Cross-modulation in a cable-tuner amplifier: a worked problem

PROBLEM

The broadband input amplifier of a cable tuner receives one weak, unmodulated wanted carrier together with many amplitude-modulated carriers, called blockers. A channel filter follows the amplifier. We want to know how much of the blockers' modulation appears on the wanted carrier behind that filter, and how to bring it below a given limit.

Amplifier. The amplifier is modelled as a memoryless cubic: the output voltage y at any instant is fixed by the input voltage x at the same instant,

  y = a₁x + a₂x² + a₃x³.   (1)

The assumed coefficients are a₁ = 3, a₂ = 0.02 V⁻¹ and a₃ = −1 V⁻². Equation (1) is assumed to hold for |x| ≤ 0.8 V, and the assumed input resistance is R₀ = 75 Ω. All numerical results below belong to this model.

Signals. The input voltage is

  x(t) = A cos(2πf_w t) + Σ_k b_k(t) cos(2πf_k t + θ_k),   (2)

  b_k(t) = B[1 + m cos ψ_k(t)],   ψ_k(t) = 2πF_k t + φ_k,   (3)

where k runs from 1 to N. The wanted carrier has amplitude A = 1 mV. Each blocker has carrier amplitude B = 10 mV, modulation index m = 0.2 and an arbitrary carrier phase θ_k.

There are N = 60 blockers. Their frequencies are f_k = n_k Δ with spacing Δ = 8 MHz, and the integers n_k run from 20 to 80 with the slot n = 50 left empty. The wanted carrier lies a quarter of a spacing above the empty grid point, at f_w = (50 + 1/4)Δ = 402 MHz.

Two patterns of modulation are considered.

  Synchronous: all blockers have F_k = 10 kHz and φ_k = 0.

  Staggered: F_k = F₁ + (k − 1)δF with F₁ = 10 kHz and δF = 0.1 kHz, so that the highest modulation frequency is F_N = 15.9 kHz. The phases φ_k are arbitrary.

Filter. The channel filter is ideal. It passes frequencies within W = 1 MHz of f_w with unit gain and no phase shift, and rejects the rest.

Questions.

  (a) Find the input third-order intercept of the amplifier, as an amplitude and as a power.
  (b) Find which distortion products pass the filter, and derive the envelope of the filtered output.
  (c) With one blocker switched on, find the index m′ imposed on the wanted carrier. How does it depend on A?
  (d) Find the imposed index with all N blockers on, for both patterns of modulation.
  (e) The ratio X = m′/m must not exceed −60 dB. Find the input attenuation, or else the intercept, that meets this limit for both patterns.

CONVENTIONS

All amplitudes are peak values, and A, B and the intercept amplitude refer to the amplifier input. A tone of amplitude V delivers the power V²/(2R₀). Ratios of amplitudes or of indices are expressed in dB as 20 log₁₀ of the ratio, and ratios of powers as 10 log₁₀ of the ratio. A power in dBm is referred to 1 mW.

If an envelope has the form E₀[1 + μ cos ψ + components at other frequencies], with E₀ its time average, its index at the frequency of ψ is |μ|. The sign of μ tells whether the envelope moves with cos ψ or against it.

The symbol s stands for the sign of a₃/a₁. The amplifier is compressive for s = −1 and expansive for s = +1. The given coefficients have s = −1.

SOLUTION

The input must first be shown to stay within the range of equation (1). Each cosine in equations (2) and (3) is at most 1 in magnitude, so

  |x| ≤ A + NB(1 + m) = 0.721 V.

This is below 0.8 V, and equation (1) applies at every instant for every choice of phases.

(a) The intercept

Apply two tones of equal amplitude V and phases α and β, so that x = V(cos α + cos β), with frequencies chosen so that the products listed below do not coincide. The quadratic term gives a constant and components at 2α, 2β and α ± β. For the cubic term, the product formulas for cosines give

  (cos α + cos β)³ = (9/4)(cos α + cos β) + (1/4)(cos 3α + cos 3β)
      + (3/4)[cos(2α − β) + cos(2β − α) + cos(2α + β) + cos(2β + α)].

The intermodulation product at 2α − β therefore has the amplitude (3/4)|a₃|V³, while the linear term gives each tone the amplitude |a₁|V. The input intercept amplitude A_IP3 is defined as the amplitude per tone at which these two expressions, extrapolated, are equal:

  A_IP3² = 4|a₁|/(3|a₃|),   or equivalently   a₃/a₁ = 4s/(3A_IP3²).   (4)

With the data,

  A_IP3² = (4 × 3)/(3 × 1 V⁻²) = 4 V²,

  A_IP3 = 2 V.

The corresponding power per tone is

  P_IP3 = A_IP3²/(2R₀) = 4 V²/(2 × 75 Ω) = 26.7 mW,

or 14.3 dBm. The intercept amplitude lies outside the range assumed for equation (1). It serves as a measure of the ratio a₃/a₁, and no step below drives the amplifier to that level.

(b) What passes the filter

Write each cosine in equation (2) as half the sum of two complex exponentials. The wanted carrier then supplies exponentials at +f_w and −f_w, each with the weight A/2. Blocker k supplies exponentials at +f_k and −f_k with the weights (b_k/2)exp(+iθ_k) and (b_k/2)exp(−iθ_k).

Every term of y is a product of one, two or three such exponentials, and its carrier frequency is the sum of theirs. Because each f_k is a multiple of Δ, this sum has the form

  f = q f_w + jΔ.

Here j is an integer, and q is the number of factors at +f_w minus the number at −f_w, so q lies between −3 and 3. It is enough to find the terms near +f_w, since those near −f_w are their complex conjugates. With f_w/Δ equal to an integer plus 1/4, the distance from the wanted carrier is

  (f − f_w)/Δ = (q − 1)/4 + an integer.

There are three cases.

  For q = −2, −1, 0, 2 or 3, the number (q − 1)/4 differs from every integer by at least 1/4. The product is at least Δ/4 = 2 MHz away from f_w.

  For q = −3, all three factors are at −f_w. The product lies at −3f_w, outside the passband.

  For q = 1, the distance is |j|Δ. The product lies at f_w if j = 0, and at least Δ away otherwise.

The modulation spreads each product into sidebands. A product contains at most three factors b_k, each of which shifts the frequency by at most F_N, so the sidebands reach no further than 3F_N = 47.7 kHz from the product's carrier. The data satisfy

  3F_N < W < Δ/4 − 3F_N.

The filter therefore passes the terms with q = 1 and j = 0, with all their sidebands, and rejects every other term.

Now collect the terms with q = 1 and j = 0, order by order.

First order. The linear term gives a₁A cos(2πf_w t).

Second order. To have q = 1, a product of two exponentials needs one factor at +f_w and one blocker factor. Then j = ±n_k, which is not zero. The coefficient a₂ thus contributes nothing to the filtered output.

Third order. Two kinds of product qualify. The first has the factors (+f_w, +f_w, −f_w). These can be drawn from the three brackets of x³ in 3 orders, each with the weight (A/2)³. Adding the complex conjugate doubles the amplitude and gives (3/4)A³ cos(2πf_w t).

The second kind has one factor at +f_w and two blocker factors whose frequencies cancel. Since the n_k are positive and distinct, these must be +f_k and −f_k of the same blocker, and the carrier phase θ_k drops out. The three factors are all different, so they can be drawn in 3! = 6 orders, each with the weight (A/2)(b_k/2)². Adding the conjugate gives (3/2)A b_k² cos(2πf_w t) for each blocker.

The filtered output is therefore E(t) cos(2πf_w t), with

  E(t) = a₁A + (3/4)a₃A³ + (3/2)a₃A Σ_k b_k(t)².   (5)

Eliminating a₃ with equation (4) gives

  E(t) = a₁A {1 + s[A² + 2 Σ_k b_k(t)²]/A_IP3²}.   (6)

A blocker enters equation (6) with twice the weight of the wanted carrier, which is the ratio of the 6 orders to the 3 orders counted above. Since b_k ≤ B(1 + m), the expression in braces never falls below 0.9957 for the given data. It stays positive, so E(t) is the envelope of the output and the phase of the wanted carrier is unchanged. The blockers modulate its amplitude by modulating the gain that it sees.

(c) One blocker

Keep one blocker and drop its index k. Squaring equation (3) and using cos²ψ = (1 + cos 2ψ)/2 gives

  b(t)² = B²[1 + m²/2 + 2m cos ψ + (m²/2) cos 2ψ].   (7)

Introduce two pure numbers that measure the drive level:

  u = B²/A_IP3² = (10 mV/2000 mV)² = 2.50 × 10⁻⁵,

  v = A²/A_IP3² = (1 mV/2000 mV)² = 2.50 × 10⁻⁷.

Inserting equation (7) into equation (6) gives

  E(t) = a₁A [1 + sS₁ + 4smu cos ψ + sm²u cos 2ψ],   (8)

where S₁ = v + u(2 + m²). The time average of the envelope is a₁A(1 + sS₁). Dividing the coefficient of cos ψ by this average gives the imposed index at the blocker's modulation frequency:

  m′ = 4mu/(1 + sS₁).   (9)

For u and v much smaller than 1, the denominator tends to 1. To lowest order in the drive level the index is

  m′₀ = 4m B²/A_IP3².   (10)

This is the cross-modulation formula. Its factor 4 is the product of two factors 2: one is the blocker's weight in equation (6), and the other comes from the term 2m cos ψ in the square of the blocker's envelope. The wanted amplitude A does not appear in it.

With the data,

  m′₀ = 4 × 0.2 × 2.50 × 10⁻⁵ = 2.00 × 10⁻⁵,

and X = m′₀/m = 1.00 × 10⁻⁴, or -80.0 dB. Equations (9) and (10) differ by the factor 1/(1 + sS₁), and here S₁ = 5.12 × 10⁻⁵.

Sign. The coefficient of cos ψ in equation (8) has the sign s. In this compressive amplifier the gain is lowest when the blocker is strongest, so the wanted envelope moves in antiphase with the blocker's envelope. For s = +1 the two would move in phase, with the same lowest-order index.

Second harmonic. Equation (8) also contains a component at twice the modulation frequency. Its index is

  m″ = m²u/(1 + sS₁) = (m/4)m′ = 1.00 × 10⁻⁶.

The ratio m″/m′ = m/4 is 0.050 here. As m becomes small this ratio vanishes, and the imposed modulation becomes a scaled copy of the blocker's modulation.

Sidebands. The product of cos ψ and cos(2πf_w t) splits into two lines of half the amplitude, at f_w + F and f_w − F, where F is the modulation frequency. By equation (8), each has the amplitude

  2|a₁|A m u = 2 × 3 × 1 mV × 0.2 × 2.50 × 10⁻⁵ = 30 nV.

The output carrier has the amplitude 3.00 mV. Each sideband is the fraction m′/2 of it, which is -100.0 dB.

Dependence on A. The sidebands and the output carrier are both proportional to A at lowest order, so A cancels in their ratio. The same cancellation follows from the slope of equation (1). Let x_b = b cos(2πf_b t + θ) be the blocker voltage. To first order in A, the wanted carrier is multiplied by the slope at x_b,

  dy/dx = a₁ + 2a₂x_b + 3a₃x_b².

Over one period of the blocker's carrier at fixed b, x_b averages to zero and x_b² averages to b²/2. The mean slope is a₁ + (3/2)a₃b², which reproduces the blocker term of equation (5). This gain is set by the blocker and multiplies any sufficiently weak carrier alike.

In the full result (9), A remains through the term v in the denominator. With the blocker unchanged, equation (9) gives:

  A = 0.1 mV:   m′ = 2.0001 × 10⁻⁵
  A = 1 mV:   m′ = 2.0001 × 10⁻⁵
  A = 10 mV:   m′ = 2.0002 × 10⁻⁵
  A = 100 mV:   m′ = 2.0051 × 10⁻⁵

Over these three decades of A the index changes by 0.25 %. It rises with A, so a stronger wanted carrier does not reduce the cross-modulation in this amplifier.

Link to the two-tone test. By part (a), two tones of amplitude B produce an intermodulation product whose ratio to the linear output of one tone is (3/4)|a₃/a₁|B² = u. Equation (10) gives X = 4u. At lowest order, the cross-modulation ratio of one blocker therefore lies 20 log₁₀ 4 = 12.0 dB above the intermodulation ratio at the same amplitude per tone. Here the two ratios are -80.0 dB and -92.0 dB.

(d) All blockers

Equation (6) contains the sum of the squared blocker envelopes, with no cross terms between different blockers. Applying equation (7) to each of them gives

  E(t) = a₁A [1 + sS_N + 4smu Σ_k cos ψ_k + sm²u Σ_k cos 2ψ_k],   (11)

with

  S_N = v + Nu(2 + m²) = 0.00306.

The mean gain for the wanted carrier is a₁(1 + sS_N). With s = −1 it is 0.99694 times the small-signal gain a₁, a drop of 0.0266 dB. This drop is the same for both patterns of modulation.

Synchronous modulation. All ψ_k are equal, so the first sum in equation (11) is N cos ψ. The contributions add in amplitude:

  m′ = 4Nmu/(1 + sS_N).   (12)

With the data,

  m′ = 4 × 60 × 0.2 × 2.50 × 10⁻⁵/0.99694 = 0.001204.

The ratio X is 0.00602, or -44.4 dB. The lowest-order value, N times equation (10), is 0.001200.

Staggered modulation. The first sum in equation (11) now consists of N lines at different frequencies, each with the index 4mu/(1 + sS_N). The lines of the second sum begin at 2F₁ = 20 kHz, above F_N = 15.9 kHz, so none of them falls on a line of the first sum.

To describe the N fundamental lines by one number, define m′ as the index of a single tone that gives the same mean-square fluctuation of the envelope. The product of two cosines of different frequencies averages to zero, whatever their phases, and each cos²ψ_k averages to 1/2. The mean square of Σ_k cos ψ_k is thus N/2, equal to that of one cosine of amplitude √N. The contributions add in power:

  m′ = 4√N mu/(1 + sS_N).   (13)

With √N = 7.75, this gives m′ = 1.554 × 10⁻⁴. The ratio X is 7.77 × 10⁻⁴, or -62.2 dB. The two patterns differ by the factor √N, which is 17.8 dB, although every blocker has the same amplitude and index in both.

The synchronous pattern is the worst case. The Cauchy–Schwarz inequality gives

  (Σ_k cos ψ_k)² ≤ N Σ_k cos²ψ_k.

For any nonzero modulation frequencies and any phases, the time average of the right side is N²/2. The synchronous pattern attains this value, so no other choice gives the first sum in equation (11) a larger mean square.

(e) Meeting the limit

The limit of −60 dB corresponds to X_max = 0.00100. The staggered pattern meets it with a margin of 2.2 dB. The synchronous pattern exceeds it by 15.6 dB and therefore sets the requirement.

The plot below shows X from equations (12) and (13) against the number of blockers N, with A = 1 mV, B = 10 mV, m = 0.2 and A_IP3 = 2 V held fixed. Both curves start from the one-blocker value of -80.0 dB, and X then grows almost exactly as N for synchronous modulation and as √N for staggered modulation. The synchronous curve reaches the limit at about 10 blockers, while the staggered curve is still below it with all 60 switched on.

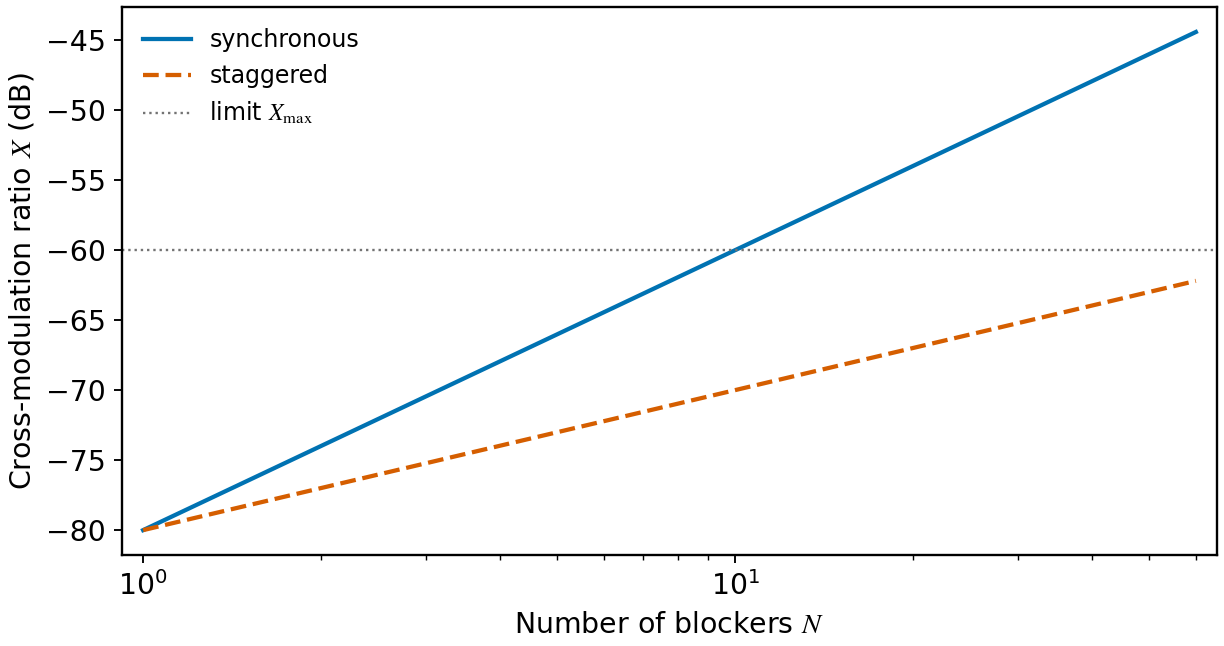

Place an ideal linear attenuator, matched to R₀, in front of the amplifier. Let it pass the fraction ρ of the power, so that every input amplitude is multiplied by √ρ. The index m is unchanged, while u, v and S_N are each multiplied by ρ. With s = −1, equation (12) becomes

  X(ρ) = 4Nρu/(1 − ρS_N).

For 0 < ρ ≤ 1 the numerator rises with ρ and the denominator falls while staying positive, so X rises with ρ. Solving X(ρ) = X_max gives the largest permitted value:

  ρ = X_max/(4Nu + X_max S_N).   (14)

With 4Nu = 0.00600 and the value of S_N from part (d), ρ = 0.1666. The required attenuation is

  L = −10 log₁₀ ρ = 7.78 dB.

At lowest order X is proportional to ρ. Since X is converted to dB with 20 log₁₀ and ρ with 10 log₁₀, each decibel of attenuation lowers X by 2 dB. Half of the excess found above is 7.8 dB, which agrees with equation (14).

Behind the attenuator each blocker has the amplitude B√ρ = 4.08 mV. The wanted carrier is attenuated as well, and its mean output amplitude falls from 2.99 mV to

  a₁A√ρ (1 − ρS_N) = 1.22 mV.

The other way to meet the limit is to raise the intercept at fixed a₁. Both u and v are proportional to 1/A_IP3², so dividing A_IP3² by ρ changes them just as the attenuator does. The required intercept is

  A_IP3/√ρ = 2 V/√0.1666 = 4.90 V.

This corresponds to 22.0 dBm, which is L above the value in part (a). By equation (4) it requires |a₃| ≤ 0.167 V⁻². At that bound the wanted carrier leaves the amplifier with the amplitude a₁A(1 − ρS_N) = 3.00 mV.

RESULT

One blocker of carrier amplitude B and index m imposes on a weak wanted carrier the index m′ = 4mB²/A_IP3² at lowest order, independent of the wanted amplitude. For N equal blockers this is multiplied by N if their modulation is synchronous, and by √N, in the mean-square sense, if their modulation frequencies are staggered as given.

The premises are a memoryless cubic characteristic, an input within its range, and a frequency plan and filter that pass the terms of equation (5) and reject the other products. The lowest-order form further requires S_N = [A² + NB²(2 + m²)]/A_IP3² to be much smaller than 1, and the second harmonic of the imposed modulation has the relative size m/4.

For the model amplifier, with an intercept of 14.3 dBm, X is -80.0 dB for one blocker, -62.2 dB for 60 staggered blockers and -44.4 dB for 60 synchronous blockers. The limit of −60 dB is met for both patterns with an input attenuation of 7.78 dB, or with the intercept raised by the same amount to 22.0 dBm.